\section*{The harmonic ring-parameter law and the error of linear interpolation}

\subsection*{Premises and conventions}

The \emph{ring parameter} $r$ of an organic film is the mass of the carbon atoms that are members of rings, divided by the total mass:
\begin{equation}
r=\frac{m_{\mathrm{ring\ carbon}}}{m_{\mathrm{total}}},\qquad 0\le r\le 1 .
\label{eq:def}
\end{equation}
All other mass, including any hydrogen bound to ring atoms, is called the \emph{remainder} and has the mass fraction $1-r$. An etch rate is a thickness removed per unit time and is counted positive. The film lies on a flat substrate, and a \emph{column} is a narrow prism of film whose axis is normal to the substrate. The model rests on four premises, which set the range of validity of all results below.

\begin{description}
\item[P1. Uniform mixing.] Ring carbon and remainder are so finely mixed that every column of every slab considered contains the same mass fraction $r$ of ring carbon.
\item[P2. Equal density.] Both components have the same mass density $\rho$, and their volumes add.
\item[P3. Pure-component rates.] Under fixed plasma conditions the etch front advances at a constant rate $a>0$ through ring carbon and at a constant rate $b>0$ through the remainder. Neither rate depends on $r$, on depth or on what was removed before.
\item[P4. Removal in sequence.] The front moves along each column and removes one component at a time, without pauses. No material is removed from the side.
\end{description}

The film rate $R$ is the thickness of a slab divided by the time needed to remove it. It is to be compared with the \emph{linear rule}, the straight line that joins the two pure-component rates:
\begin{equation}
R_{\mathrm{lin}}=ra+(1-r)b .
\label{eq:lin}
\end{equation}

\subsection*{Step 1. From mass to thickness}

Take a column of cross-section $A$ through a slab of thickness $h$. By P2 its mass is $\rho Ah$.

\begin{quote}
\textbf{Predict.} What part of the length $h$ is occupied by ring carbon? Which premise lets you turn a mass fraction into a length?
\end{quote}

By P1 the column holds the mass $r\rho Ah$ of ring carbon. By P2 this mass has the density $\rho$, so it fills the volume $rAh$. Dividing by $A$, and treating the remainder in the same way, gives the summed lengths of the two components:
\begin{equation}
h_a=rh,\qquad h_b=(1-r)h .
\label{eq:lengths}
\end{equation}
The density has cancelled because it is common to both components. Through P2 the mass fraction $r$ has become a thickness fraction.

\subsection*{Step 2. Adding the times}

\begin{quote}
\textbf{Predict.} The front has to cross both lengths. Which quantities add along the column, the rates or the times? Does the order of the pieces matter?
\end{quote}

By P3 a piece of ring carbon of length $\ell$ takes the time $\ell/a$, and a piece of remainder of that length takes $\ell/b$. Summing over the pieces of each kind and using Eq.~(\ref{eq:lengths}) gives
\begin{equation}
t_a=\frac{rh}{a},\qquad t_b=\frac{(1-r)h}{b}.
\label{eq:times}
\end{equation}
By P4 the intervals neither overlap nor leave gaps, so the total time is $t=t_a+t_b$. A sum does not depend on the order of its terms, so the order of the pieces drops out. By P1 every column takes this same time, and the film rate is $R=h/t$. Dividing $t$ by $h$ gives the \emph{harmonic ring-parameter law}:
\begin{equation}
\boxed{\;\frac{1}{R}=\frac{r}{a}+\frac{1-r}{b}\;}
\label{eq:harm}
\end{equation}
The thickness has cancelled. Over a common denominator the law reads
\begin{equation}
R=\frac{ab}{s},\qquad s=rb+(1-r)a .
\label{eq:s}
\end{equation}
It gives $R=b$ at $r=0$ and $R=a$ at $r=1$. The linear rule has the same two end values, so a comparison at the ends cannot tell the two formulas apart.

\subsection*{Step 3. The weights of the average}

The front moves at the rate $a$ for part of the time and at the rate $b$ for the rest. Hence $R$ is an arithmetic average of $a$ and $b$ with suitable weights.

\begin{quote}
\textbf{Predict.} Suppose that ring carbon is the slower component, $a<b$. Is its weight in this average larger or smaller than $r$?
\end{quote}

Let $\theta=t_a/t$ be the fraction of the time spent on ring carbon. Since $h=at_a+bt_b$, division by $t$ gives
\begin{equation}
R=\theta a+(1-\theta)b .
\label{eq:timeavg}
\end{equation}
Inserting $t_a=rh/a$ and $t=h/R$, and then Eq.~(\ref{eq:s}), we find
\begin{equation}
\theta=\frac{rR}{a}=\frac{rb}{s},\qquad
\theta-r=\frac{r(b-s)}{s}=\frac{r(1-r)(b-a)}{s},
\label{eq:theta}
\end{equation}
where the last step uses $b-s=(1-r)(b-a)$. For $a<b$ and $0<r<1$ this difference is positive: the slower component takes a larger share of the time than it has of the mass. Comparison of Eqs.~(\ref{eq:lin}) and (\ref{eq:timeavg}) locates the error of the linear rule. It uses the mass fraction $r$ where the time fraction $\theta$ belongs.

\subsection*{Step 4. The error factor}

Define the error factor as $F=R_{\mathrm{lin}}/R$.

\begin{quote}
\textbf{Predict.} Can $F$ be smaller than 1 for some choice of $a$ and $b$? Multiply Eq.~(\ref{eq:lin}) by Eq.~(\ref{eq:harm}) and look for a square.
\end{quote}

The product has four terms:
\begin{equation}
F=\bigl[ra+(1-r)b\bigr]\left[\frac{r}{a}+\frac{1-r}{b}\right]
=r^2+(1-r)^2+r(1-r)\left(\frac{a}{b}+\frac{b}{a}\right).
\label{eq:product}
\end{equation}
Squaring the identity $r+(1-r)=1$ gives $r^2+(1-r)^2=1-2r(1-r)$. The terms that contain $r(1-r)$ then combine through
\begin{equation}
\frac{a}{b}+\frac{b}{a}-2=\frac{a^2-2ab+b^2}{ab}=\frac{(a-b)^2}{ab},
\end{equation}
and the result is
\begin{equation}
\boxed{\;F=\frac{R_{\mathrm{lin}}}{R}=1+r(1-r)\,\frac{(a-b)^2}{ab}\;}
\label{eq:F}
\end{equation}
For positive rates and $0\le r\le1$, no factor in the second term is negative. Thus $F\ge1$, with equality when $r=0$, $r=1$ or $a=b$. In all other cases the linear rule overestimates the rate, whichever component is the slower.

Step 3 provides a check. Subtracting Eq.~(\ref{eq:timeavg}) from Eq.~(\ref{eq:lin}) and inserting Eq.~(\ref{eq:theta}) gives
\begin{equation}
R_{\mathrm{lin}}-R=(\theta-r)(b-a)=\frac{r(1-r)(b-a)^2}{s}.
\end{equation}
Division by $R=ab/s$ reproduces the second term of Eq.~(\ref{eq:F}).

\subsection*{Step 5. Where the error is largest}

\begin{quote}
\textbf{Predict.} Take $a\ne b$. At which $r$ is the ratio $R_{\mathrm{lin}}/R$ largest? Does the difference $R_{\mathrm{lin}}-R$ peak at the same composition?
\end{quote}

The ratio depends on composition through $r(1-r)=\frac14-(r-\frac12)^2$, which is largest at $r=\frac12$. With the rate contrast $k=b/a$,
\begin{equation}
F_{\max}=1+\frac{(a-b)^2}{4ab}=\frac{(a+b)^2}{4ab}=\frac{(1+k)^2}{4k}.
\label{eq:Fmax}
\end{equation}
Multiplying both rates by a common factor therefore leaves the largest error factor unchanged.

For the difference, add Eq.~(\ref{eq:lin}) to the definition of $s$ to obtain $R_{\mathrm{lin}}+s=a+b$. Completing a square then gives
\begin{equation}
R_{\mathrm{lin}}-R=a+b-s-\frac{ab}{s}
=\bigl(\sqrt b-\sqrt a\bigr)^2-\left(\sqrt s-\sqrt{\frac{ab}{s}}\right)^2 .
\end{equation}
The last square vanishes at $s=\sqrt{ab}$. Solving $a+r(b-a)=\sqrt{ab}$ for $r$ and cancelling the factor $\sqrt b-\sqrt a$ yields the position and height of the peak:
\begin{equation}
r_*=\frac{\sqrt a}{\sqrt a+\sqrt b},\qquad
(R_{\mathrm{lin}}-R)_{\max}=\bigl(\sqrt b-\sqrt a\bigr)^2 .
\label{eq:peak}
\end{equation}
For $a<b$ we have $r_*<\frac12$, so the difference peaks at a lower ring content than the ratio does.

\subsection*{Step 6. The ring-free limit}

\begin{quote}
\textbf{Predict.} Both formulas give $b$ at $r=0$. Do they also agree on the first change of rate when a little ring carbon is added?
\end{quote}

Since $ds/dr=b-a$, Eq.~(\ref{eq:s}) gives $dR/dr=-ab(b-a)/s^2$. At $r=0$ we have $s=a$, and so
\begin{equation}
\left.\frac{dR}{dr}\right|_{r=0}=-k(b-a),\qquad
\frac{dR_{\mathrm{lin}}}{dr}=-(b-a).
\label{eq:slopes}
\end{equation}
For $a<b$ the initial fall of the rate is $k$ times as steep as the linear rule predicts. The straight line meets the harmonic curve at the ring-free end but is not its tangent there.

\subsection*{Step 7. Interpolating between two films}

Let two reference films obey P1--P4 with the same $a$ and $b$. Their ring parameters are $r_1<r_2$ and their rates are $R_1$ and $R_2$. A third film is located relative to them by
\begin{equation}
x=\frac{r-r_1}{r_2-r_1},\qquad\text{so that}\qquad r=(1-x)r_1+xr_2 .
\label{eq:x}
\end{equation}

\begin{quote}
\textbf{Predict.} Which function of the rate can be interpolated along a straight line without error? Do you need to know $a$ and $b$ to do it?
\end{quote}

Equation~(\ref{eq:harm}) can be written as $1/R=1/b+r(1/a-1/b)$, which is a straight line in $r$. Inserting Eq.~(\ref{eq:x}) and splitting $1/b$ into the parts $(1-x)/b$ and $x/b$ gives
\begin{equation}
\frac1R=\frac{1-x}{R_1}+\frac{x}{R_2}.
\label{eq:two}
\end{equation}
The reciprocal rate is the quantity to interpolate, and the two reference rates suffice.

Interpolating the rates themselves gives the chord $R_{\mathrm{ch}}=(1-x)R_1+xR_2$. This pair of formulas has the form of Eqs.~(\ref{eq:harm}) and (\ref{eq:lin}), with $x$, $R_2$, $R_1$ in place of $r$, $a$, $b$. The algebra of Step 4 therefore carries over:
\begin{equation}
F_{\mathrm{ch}}=\frac{R_{\mathrm{ch}}}{R}=1+x(1-x)\,\frac{(R_1-R_2)^2}{R_1R_2}.
\label{eq:Fch}
\end{equation}
By Step 4 neither end of the chord lies above the line $R_{\mathrm{lin}}$, so no point between its ends does. Hence $1\le F_{\mathrm{ch}}\le F$ for $0\le x\le1$.

\subsection*{Step 8. A timed etch}

\begin{quote}
\textbf{Predict.} A film of thickness $h$ is etched for the time $t_{\mathrm{lin}}=h/R_{\mathrm{lin}}$ that the linear rule prescribes. What thickness is left?
\end{quote}

The front advances at the rate $R$ and removes $Rt_{\mathrm{lin}}=h/F$. The remaining thickness and the time needed to clear the film are
\begin{equation}
h_{\mathrm{left}}=h\left(1-\frac1F\right),\qquad t=\frac hR=F\,t_{\mathrm{lin}} .
\label{eq:left}
\end{equation}
The prescribed time has to be extended by the fraction $F-1$ to reach the end point.

\subsection*{Numerical illustration: from PMMA to a ring-containing film in an argon--oxygen plasma}

Take model films built from two repeat units. The methyl methacrylate unit is $\mathrm{C_5H_8O_2}$ with no ring, and the styrene unit is $\mathrm{C_8H_8}$ with six ring carbon atoms. Poly(methyl methacrylate), PMMA, consists of the first unit alone. It is the limit $r=0$, and its rate is $b$.

For an argon--oxygen plasma at fixed conditions we assume P1--P4, with the assumed rates $b=5$~nm/s and $a=1$~nm/s, so that $k=5.0$. All rates, times and errors that follow belong to this model and are not measured properties of the polymers.

With the atomic masses 12.011~amu for C, 1.008~amu for H and 15.999~amu for O, the unit masses are $M_{\mathrm{M}}=100.12$~amu for methyl methacrylate and $M_{\mathrm{S}}=104.15$~amu for styrene. For a mole fraction $y$ of styrene units, Eq.~(\ref{eq:def}) becomes
\begin{equation}
r=\frac{6y\,m_{\mathrm{C}}}{yM_{\mathrm{S}}+(1-y)M_{\mathrm{M}}},
\end{equation}
where $m_{\mathrm{C}}$ is the mass of a carbon atom. The film to be etched is a copolymer with $y=0.5$ and thickness $h=200$~nm. Its ring parameter is $r=0.353$, while polystyrene ($y=1$) has $r=0.692$.

\begin{quote}
\textbf{Predict.} Ring carbon makes up less than half the mass of the copolymer. Does it take less than half the etch time? Will a chord drawn from PMMA to polystyrene remove the error of the linear rule?
\end{quote}

Equations~(\ref{eq:harm}), (\ref{eq:lin}) and (\ref{eq:F}) give the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
Model film & $r$ & $R$ (nm/s) & $R_{\mathrm{lin}}$ (nm/s) & $F$ \\
\hline
PMMA & 0 & 5.00 & 5.00 & 1 \\
Copolymer & 0.353 & 2.07 & 3.59 & 1.73 \\
Polystyrene & 0.692 & 1.33 & 2.23 & 1.68 \\
\hline
\end{tabular}
\end{center}

By Eq.~(\ref{eq:theta}), ring carbon takes the fraction $\theta=0.732$ of the copolymer's etch time, which is more than half. The error factor lies below the bound $F_{\max}=1.80$ of Eq.~(\ref{eq:Fmax}). The difference $R_{\mathrm{lin}}-R=1.52$~nm/s lies below the peak value of 1.53~nm/s, which Eq.~(\ref{eq:peak}) places at $r_*=0.309$.

Compared with the linear rule, the harmonic law gives a lower rate at every composition between the two pure components, as the plot against $r$ shows for $a=1$~nm/s and $b=5$~nm/s. The curve leaves the ring-free end $k$ times as steeply as the straight line, lies farthest below it at $r_*$, and meets it again only at $r=1$. The points mark the model values for PMMA, the copolymer and polystyrene, from left to right, with the copolymer close to the widest gap.

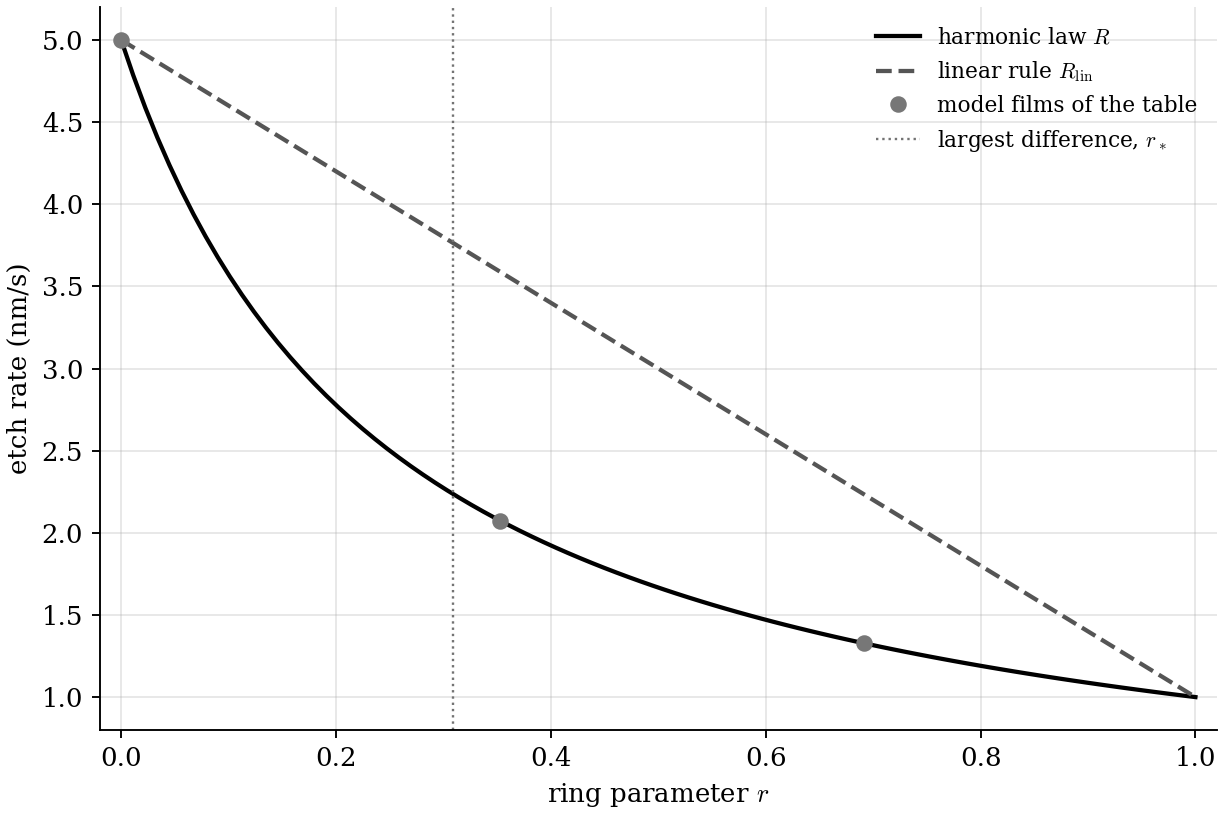

With PMMA and polystyrene as reference films, the copolymer has $x=0.510$. The chord gives $R_{\mathrm{ch}}=3.13$~nm/s, too high by the factor $F_{\mathrm{ch}}=1.51$, so it reduces the error without removing it. Interpolating the reciprocal rates by Eq.~(\ref{eq:two}) returns $R=2.07$~nm/s, the value in the table.

The linear rule prescribes an etch time of 55.7~s for the copolymer. By Eq.~(\ref{eq:left}), 84.4~nm of the initial 200~nm is still present at that moment, and the film clears after 96.4~s.